\section*{Second-generation fractions from interacting composite fermions}

I consider $N$ fully spin-polarised electrons of charge $-e$ in a layer of zero thickness, and I restrict them to the lowest Landau level. The layer is a sphere of radius $R$ in a radial field of magnitude $B$. The flux through it is $2Q$ quanta $\Phi_0=h/e$, with $2Q$ a positive integer. In terms of the magnetic length $\ell_B=\sqrt{\hbar/eB}$ this means $R^2=Q\ell_B^2$. For a sequence of states of growing $N$ I define the filling factor $\nu$ and the shift $S$ by
\begin{equation}
2Q=\frac{N}{\nu}-S .
\label{eq:shift}
\end{equation}
By a singlet I mean a state of total orbital angular momentum $L=0$, which has uniform density. I want $\nu$ and $S$ for states in which composite fermions fill one level and form a fractional state of their own in the next.

\subsection*{Problem 1. Shells on the sphere}

Find the levels and degeneracies of one particle of mass $m_b$ at flux $2Q$, and the wave function of the filled lowest level.

\paragraph{Solution.}
The kinetic energy is $\mathbf K^2/2m_bR^2$, where the kinetic angular momentum $\mathbf K$ is perpendicular to the radial unit vector $\hat{\mathbf r}$. I choose the field direction so that the generator of rotations is $\mathbf L=\mathbf K+\hbar Q\hat{\mathbf r}$. Then $\mathbf K^2=\mathbf L^2-\hbar^2Q^2$. The eigenfunctions are the monopole harmonics, with one shell for each angular momentum $Q+k$, $k=0,1,2,\dots$ With $\omega_c=eB/m_b$ the energies and degeneracies are
\begin{equation}
E_k=\hbar\omega_c\left[k+\frac12+\frac{k(k+1)}{2Q}\right],
\qquad g_k=2Q+2k+1 .
\label{eq:shells}
\end{equation}
The second level, $k=1$, therefore has two more orbitals than the first.

In the spinor coordinates $u=\cos(\theta/2)\,e^{i\varphi/2}$ and $v=\sin(\theta/2)\,e^{-i\varphi/2}$, the lowest shell consists of the homogeneous polynomials of degree $2Q$. Its Slater determinant is of Vandermonde form, and up to normalisation it equals
\begin{equation}
\chi_1=\prod_{i<j}d_{ij},\qquad d_{ij}=u_iv_j-u_jv_i .
\label{eq:filled}
\end{equation}
A rotation acts on $(u,v)$ by a matrix of unit determinant and leaves each $d_{ij}$ unchanged. Thus $\chi_1$ is a singlet. Its degree in each particle is $N-1$, which is the flux it carries.

\subsection*{Problem 2. Attaching two vortices}

Composite fermions are defined by the wave functions
\begin{equation}
\Psi=\mathcal P\,\chi_1^2\,\chi^* ,
\label{eq:cf}
\end{equation}
where $\chi^*$ is an antisymmetric state of $N$ particles at flux $2Q^*>0$ and $\mathcal P$ projects onto the lowest Landau level. The shells at flux $2Q^*$ are called $\Lambda$ levels. Find $\nu$ when the first $\Lambda$ level is full and the second has filling $\bar\nu$.

\paragraph{Solution.}
My premise is that the states \eqref{eq:cf} survive the projection and describe the low-energy spectrum, with the $\Lambda$ levels occupied in order of increasing $k$. The factor $\chi_1^2$ is symmetric and rotationally invariant, and $\mathcal P$ commutes with rotations. Hence $\Psi$ is antisymmetric and has the angular momentum of $\chi^*$.

The flux fixes the phase that a wave function acquires in a gauge transformation, so fluxes add when functions are multiplied:
\begin{equation}
2Q=2Q^*+2(N-1).
\label{eq:flux}
\end{equation}
I divide by $N$ and let $N$ grow, with $\nu^*=\lim N/2Q^*$. At areal density $\rho$ this gives the filling and the effective field,
\begin{equation}
\frac1\nu=\frac1{\nu^*}+2,\qquad B^*=B-2\rho\Phi_0 .
\label{eq:bstar}
\end{equation}

By \eqref{eq:shells} the first $\Lambda$ level holds $2Q^*+1$ particles. The remaining $N_2$ particles occupy a shell of angular momentum $l$, where
\begin{equation}
N_2=N-(2Q^*+1),\qquad 2l=2Q^*+2 .
\label{eq:second}
\end{equation}
The filling of this shell is $\bar\nu=\lim N_2/2l=\nu^*-1$. Inserting $\nu^*=1+\bar\nu$ in \eqref{eq:bstar}, I obtain
\begin{equation}
\nu=\frac{1+\bar\nu}{2(1+\bar\nu)+1}.
\label{eq:nu}
\end{equation}
The derivative $d\nu/d\bar\nu=(3+2\bar\nu)^{-2}$ is positive, so $\nu$ rises from $1/3$ for an empty second level to $2/5$ for a full one. The values $\bar\nu=1/3$, $2/3$ and $1/2$ give $\nu=4/11$, $5/13$ and $3/8$.

For independent composite fermions, all $\binom{2l+1}{N_2}$ ways of occupying the second level have the same energy. A gap at $0<\bar\nu<1$ must therefore come from an interaction between them. I call the state they form in the second level the daughter.

\subsection*{Problem 3. The Laughlin daughter}

Let the composite fermions of the second level interact through a rotationally invariant two-body interaction, with the first level full and inert. Parametrise this interaction. For a repulsion confined to the closest pair state, find the smallest $2l$ that admits a state of zero energy.

\paragraph{Solution.}
The full level is rotationally invariant, so it shifts all orbitals of the second level equally, and I drop this constant. I represent the shell $l$ by homogeneous polynomials of degree $2l$ in $(u,v)$, which carry the same representation of the rotation group. Two particles then have multiplets of angular momentum $J=2l-m$, whose top members are
\begin{equation}
d_{12}^{\,m}\,(u_1u_2)^{2l-m},\qquad m=0,1,\dots,2l .
\label{eq:pair}
\end{equation}
Exchange multiplies these by $(-1)^m$, so fermions have odd $m$. Each $J$ occurs once, and by Schur's lemma the interaction is
\begin{equation}
H=\sum_{i<j}\;\sum_{m\ \mathrm{odd}}V_m\,P_m(ij),
\label{eq:ham}
\end{equation}
where $P_m(ij)$ projects the pair $ij$ onto $J=2l-m$. The numbers $V_m$ are the pseudopotentials of the composite fermions.

Now take $V_1>0$ and all other $V_m$ zero. Since $H$ is a sum of non-negative operators, a zero-energy state has no $m=1$ component in any pair. Rotations preserve $d_{12}$, so every member of a multiplet with $m\ge3$ is divisible by $d_{12}^3$. No nonzero member of the $m=1$ multiplet is: dividing by $d_{12}$ and setting the two positions equal maps that multiplet one-to-one onto the polynomials of degree $4l-2$.

The zero-energy states are thus the antisymmetric polynomials divisible by every $d_{ij}^3$. Distinct $d_{ij}$ have no common factor, so such a state contains the whole product
\begin{equation}
\chi_{\mathrm L}=\prod_{i<j\le N_2}d_{ij}^{\,3},\qquad 2l=3N_2-3 .
\label{eq:laughlin}
\end{equation}
The value of $2l$ written here is the degree of $\chi_{\mathrm L}$ in each particle. Below it there is no zero-energy state. At this value the Laughlin state $\chi_{\mathrm L}$ is the unique one, and it is a singlet.

\subsection*{Problem 4. A dominant $V_3$}

A second candidate at $\bar\nu=1/3$ is the W\'ojs--Yi--Quinn (WYQ) daughter, a singlet on the sequence
\begin{equation}
2l=3N_2-7 .
\label{eq:wyq}
\end{equation}
Solve \eqref{eq:ham} for three particles at the Laughlin value $2l=6$ and for four particles at the WYQ value $2l=5$. Where does the singlet lie in each spectrum if $V_3>V_1>V_5$?

\paragraph{Solution.}
Let $n_m$ be the expectation value of $\sum_{i<j}P_m(ij)$, the mean number of pairs in channel $m$. A multiplet whose $L$ occurs once is an eigenstate for any pseudopotentials, with energy $E_L=\sum_m n_mV_m$.

For three particles with $l=3$, I couple particles 1 and 2 to $J=5,3,1$, that is $m=1,3,5$, and then add particle 3 to reach $L$. On these states the antisymmetriser is $(1-X_{13}-X_{23})/3$, where $X_{ij}$ exchanges two particles. The two exchanges have equal matrix elements, given by Racah's recoupling coefficient. If $L$ occurs once, the antisymmetriser projects onto that one state, and its diagonal element is the probability of finding the pair in $J$. Multiplying by the three pairs gives
\begin{equation}
n_m=1-2(2J+1)\begin{Bmatrix}3&3&J\\ L&3&J\end{Bmatrix},\qquad J=6-m ,
\label{eq:sixj}
\end{equation}
for $|J-3|\le L\le J+3$, and $n_m=0$ otherwise. The trace of the antisymmetriser counts the multiplets, and it equals one for $L=0,2,3,4,6$. These exhaust the $\binom73=35$ states. Their pair numbers are:

\begin{center}
\begin{tabular}{cccc}
$L$ & $n_1$ & $n_3$ & $n_5$\\ \hline
0 & 0 & 3 & 0\\
2 & $1.048$ & $0.667$ & $1.286$\\
3 & $0.786$ & $2.000$ & $0.214$\\
4 & $1.548$ & $0.667$ & $0.786$\\
6 & $2.333$ & $0.667$ & 0
\end{tabular}
\end{center}

The singlet is the Laughlin state. A pair must have $J=3$ to couple with the third particle to $L=0$, so all three pairs are in the channel $m=3$ and $E_0=3V_3$. With $V_1$ as the sole repulsion, the singlet is the ground state, and the gap to $L=3$ is $0.786\,V_1$. Every other multiplet has $n_3<3$ and $n_1+n_3+n_5=3$. If $V_3$ is the largest pseudopotential, the Laughlin singlet is therefore the highest state of this cluster.

For the four-particle cluster I use holes. A full shell contains each pair state once, so it has $n_m=2J+1$. By rotational invariance each orbital takes part in an equal share $2(2J+1)/(2l+1)$ of these pairs. Making $N_h$ holes subtracts $N_h$ shares. Pairs of two holes are then subtracted twice and must be restored:
\begin{equation}
n_m=(2J+1)\left(1-\frac{2N_h}{2l+1}\right)+n_m^{\mathrm{holes}} .
\label{eq:holes}
\end{equation}
Four particles at $2l=5$ leave two holes in six orbitals. The hole pair has $L=4,2,0$, corresponding to $m=5-L$, and so
\begin{equation}
E_L=3V_1+\tfrac53V_3+\tfrac13V_5+V_{5-L}.
\label{eq:four}
\end{equation}
For $V_3>V_1>V_5$ the singlet is the ground state, with a gap $V_1-V_5$ to $L=4$. The same ordering of pseudopotentials thus puts the singlet at the top of the Laughlin cluster and at the bottom of the WYQ cluster. I carry both sequences forward.

\subsection*{Problem 5. Daughters at $2/3$ and $1/2$}

Write a general daughter sequence as
\begin{equation}
2l=\frac{N_2}{\bar\nu}-\bar S ,
\label{eq:daughter}
\end{equation}
so that $\bar S=3$ for the Laughlin and $\bar S=7$ for the WYQ daughter. Find the sequence of the particle--hole conjugate, and construct candidates at $\bar\nu=2/3$ and $1/2$.

\paragraph{Solution.}
By \eqref{eq:holes}, holes have the same spectrum as particles up to a constant, so a gapped singlet of holes is a gapped singlet of particles. I let the holes obey \eqref{eq:daughter}, with $N_h=2l+1-N_2$ in place of $N_2$. Solving for $2l$ gives a sequence of the same form with
\begin{equation}
\bar\nu'=1-\bar\nu,\qquad \bar S'=\frac{1-\bar\nu\bar S}{1-\bar\nu}.
\label{eq:conj}
\end{equation}
At filling $2/3$ the conjugate of the Laughlin daughter has $\bar S'=0$, and that of the WYQ daughter has $\bar S'=-2$.

At half filling and even $N_2$ I take the Pfaffian state $\mathrm{Pf}(1/d_{ij})\prod_{i<j}d_{ij}^2$. The product has degree $2(N_2-1)$ in each particle, and the Pfaffian lowers this by one. Hence $2l=2N_2-3$ and $\bar S=3$. Its conjugate, the anti-Pfaffian, has $\bar S'=-1$.

\subsection*{Problem 6. The electron flux}

Suppose the pseudopotentials make the daughter a singlet with a gap that stays finite along the sequence \eqref{eq:daughter}. Find the relation between $2Q$ and $N$ for the electrons.

\paragraph{Solution.}
The gap is a premise here and in the remaining problems. By Problem 2 the electron state is then a gapped singlet as well. Substituting \eqref{eq:second} in \eqref{eq:daughter} gives
\begin{equation}
2Q^*+2=\frac{N-2Q^*-1}{\bar\nu}-\bar S ,
\end{equation}
from which
\begin{equation}
2Q^*=\frac{N-1-\bar\nu(\bar S+2)}{1+\bar\nu},\qquad
N_2=\frac{\bar\nu\,(N+\bar S+1)}{1+\bar\nu}.
\label{eq:solved}
\end{equation}
I add the attached flux $2(N-1)$ according to \eqref{eq:flux} and find
\begin{equation}
2Q=\frac{2(1+\bar\nu)+1}{1+\bar\nu}\,N-S,\qquad
S=\frac{3+\bar\nu(\bar S+4)}{1+\bar\nu}.
\label{eq:main}
\end{equation}
Comparison with \eqref{eq:shift} shows that the slope reproduces \eqref{eq:nu}. The filling depends on $\bar\nu$ alone, whereas the shift also depends on $\bar S$ and so distinguishes the daughters:

\begin{center}
\begin{tabular}{lcccc}
daughter & $\bar\nu$ & $\bar S$ & $\nu$ & $S$\\ \hline
Laughlin & $1/3$ & $3$ & $4/11$ & $4$\\
WYQ & $1/3$ & $7$ & $4/11$ & $5$\\
conjugate Laughlin & $2/3$ & $0$ & $5/13$ & $17/5$\\
conjugate WYQ & $2/3$ & $-2$ & $5/13$ & $13/5$\\
Pfaffian & $1/2$ & $3$ & $3/8$ & $13/3$\\
anti-Pfaffian & $1/2$ & $-1$ & $3/8$ & $3$
\end{tabular}
\end{center}

For the polarised state at $4/11$ the shift is $S=(13+\bar S)/4$, and the two sequences are
\begin{equation}
\begin{aligned}
\text{Laughlin:}\quad &2Q=\tfrac{11}{4}N-4, & N_2&=\tfrac14N+1,\\
\text{WYQ:}\quad &2Q=\tfrac{11}{4}N-5, & N_2&=\tfrac14N+2 .
\end{aligned}
\label{eq:result}
\end{equation}
Both require $N$ to be a multiple of four, and at equal $N$ they lie one flux quantum apart. For $N=8$ the Laughlin sequence gives $2Q=18$, $N_2=3$ and $2l=6$, while the WYQ sequence gives $2Q=17$, $N_2=4$ and $2l=5$. The two clusters of Problem 4 are therefore the eight-electron members of \eqref{eq:result}.

\subsection*{Problem 7. Charge and Hall conductance at $4/11$}

Move $N$ and $2Q$ away from \eqref{eq:result}, keeping the first $\Lambda$ level full. Find the charge of the resulting defects and the Hall conductance.

\paragraph{Solution.}
I measure the departure by the excess flux of the daughter, $\delta=2l-3N_2+\bar S$. With \eqref{eq:flux} and \eqref{eq:second} this becomes
\begin{equation}
\delta=4(2Q)-11N+13+\bar S=4\left(2Q-\tfrac{11}{4}N+S\right).
\label{eq:delta}
\end{equation}
My premise is that a positive excess is stored in $\delta$ identical, localised quasiholes in an otherwise unchanged fluid, and a negative excess in $|\delta|$ quasiparticles of opposite charge.

Remove one electron at fixed $2Q$. Then $2Q^*$ rises by two, so the first $\Lambda$ level takes two more particles, $N_2$ falls by three, and $2l$ rises by two. The excess is $\delta=2+9=11$. These eleven quasiholes share the charge $+e$, and each carries
\begin{equation}
e^*=\frac{e}{11}.
\label{eq:charge}
\end{equation}
Adding one flux quantum at fixed $N$ instead raises $2l$ by one and lowers $N_2$ by one. This makes four quasiholes, of total charge $4e/11$. The fluid between them has gained $4/11$ of an electron, so its density follows $\rho=(4/11)B/\Phi_0$. The St\v{r}eda formula for a gapped state then gives the magnitude of the Hall conductance,
\begin{equation}
\sigma_H=e\,\frac{\partial\rho}{\partial B}=\frac{4}{11}\,\frac{e^2}{h}.
\label{eq:hall}
\end{equation}
Neither \eqref{eq:charge} nor \eqref{eq:hall} contains $\bar S$, so both hold for either daughter.

\subsection*{Problem 8. The $4/11$ state in a GaAs well}

A GaAs well has the electron density $\rho=10^{11}\,\mathrm{cm^{-2}}$. Under the premises above, find the field for $\nu=4/11$, the occupation of the two $\Lambda$ levels, the Hall resistance, and the quasihole density after the field is raised by $0.01\,\mathrm T$. Evaluate the clusters of Problem 4 for model pseudopotentials, and find a planar quantity that separates the two daughters.

\paragraph{Solution.}
The plane is the limit of large $N$ at fixed $\rho$, in which the shift drops out of the field. From $B=\rho\Phi_0/\nu$ and \eqref{eq:bstar},
\begin{equation}
B=\tfrac{11}{4}\rho\Phi_0=11.37\,\mathrm T,\qquad
B^*=\tfrac34\rho\Phi_0=3.10\,\mathrm T .
\end{equation}
At the same density $3/8$ lies at $11.03\,\mathrm T$ and $5/13$ at $10.75\,\mathrm T$. All three fall between the fields of $2/5$ and $1/3$, which are $10.34\,\mathrm T$ and $12.41\,\mathrm T$.

The first $\Lambda$ level holds $B^*/\Phi_0=3\rho/4=7.50 \times 10^{10}\,\mathrm{cm^{-2}}$. The daughter is formed by the remaining quarter of the particles, $2.50 \times 10^{10}\,\mathrm{cm^{-2}}$, which fill one third of the second level. With vanishing longitudinal conductance, \eqref{eq:hall} gives the Hall resistance $11h/4e^2=7.099 \times 10^{4}\,\Omega$. By \eqref{eq:delta}, raising the field by $\Delta B$ at fixed density creates quasiholes of charge $e/11$ at the density $4\Delta B/\Phi_0=9.67 \times 10^{8}\,\mathrm{cm^{-2}}$.

For Coulomb repulsion in the lowest Landau level of a layer of zero thickness, the single energy scale is $E_C=e^2/(4\pi\varepsilon\varepsilon_0\ell_B)$. I use the compiled static dielectric constant of GaAs, $\varepsilon=12.87$ (value at 300 K, Rakita 2019). With $\ell_B=7.61\,\mathrm{nm}$ this gives $E_C=14.7\,\mathrm{meV}$.

For both clusters I take the assumed model values $V_1=0.005\,E_C$, $V_3=0.01\,E_C$ and $V_5=0.002\,E_C$. In this model the eight-electron state at $2Q=17$ has a singlet ground state, with a gap $V_1-V_5=0.044\,\mathrm{meV}$ by \eqref{eq:four}. At $2Q=18$ the pair numbers \eqref{eq:sixj} make $L=2$ the lowest multiplet, and the Laughlin singlet lies $0.23\,\mathrm{meV}$ above it. Of the two eight-electron clusters, the model thus has a uniform ground state at the WYQ flux.

How large can $V_3$ become before the Laughlin singlet ceases to be the ground state at $2Q=18$? I plot the five energies $E_L=\sum_m n_mV_m$ of this cluster against $V_3$, with $V_1=0.005\,E_C$, $V_5=0.002\,E_C$ and $E_C=14.7\,\mathrm{meV}$ held fixed. The singlet has all three pairs in the channel $m=3$ and rises fastest, so it gives way to $L=2$ at $V_3=0.0033\,E_C$ and is the highest state once $V_3$ exceeds $V_1$, as it does in the model.

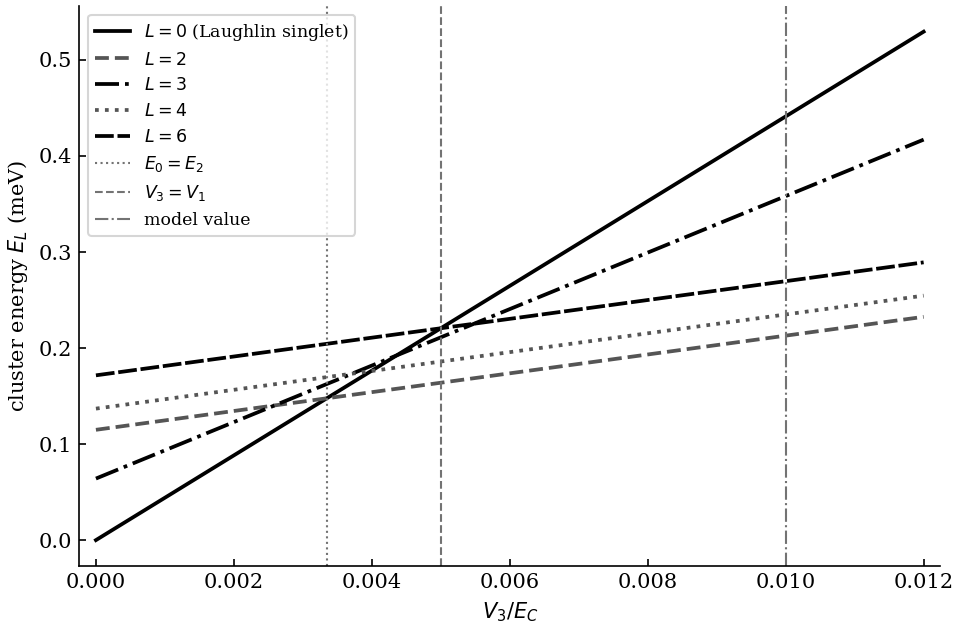

In the plane the shift enters through Read's relation. For a gapped, rotationally invariant quantum Hall fluid, it gives the magnitude of the Hall viscosity as $\eta_H=\hbar\rho S/4$. With the shifts of \eqref{eq:result},
\begin{equation}
\begin{aligned}
\text{Laughlin:}\quad &\eta_H=\hbar\rho=1.05 \times 10^{-19}\,\mathrm{kg\,s^{-1}},\\
\text{WYQ:}\quad &\eta_H=\tfrac54\hbar\rho=1.32 \times 10^{-19}\,\mathrm{kg\,s^{-1}} .
\end{aligned}
\end{equation}
The two candidates for the polarised $4/11$ state in this well share the field, the Hall resistance and the quasihole charge, and their Hall viscosities stand in the ratio $4:5$ of their shifts.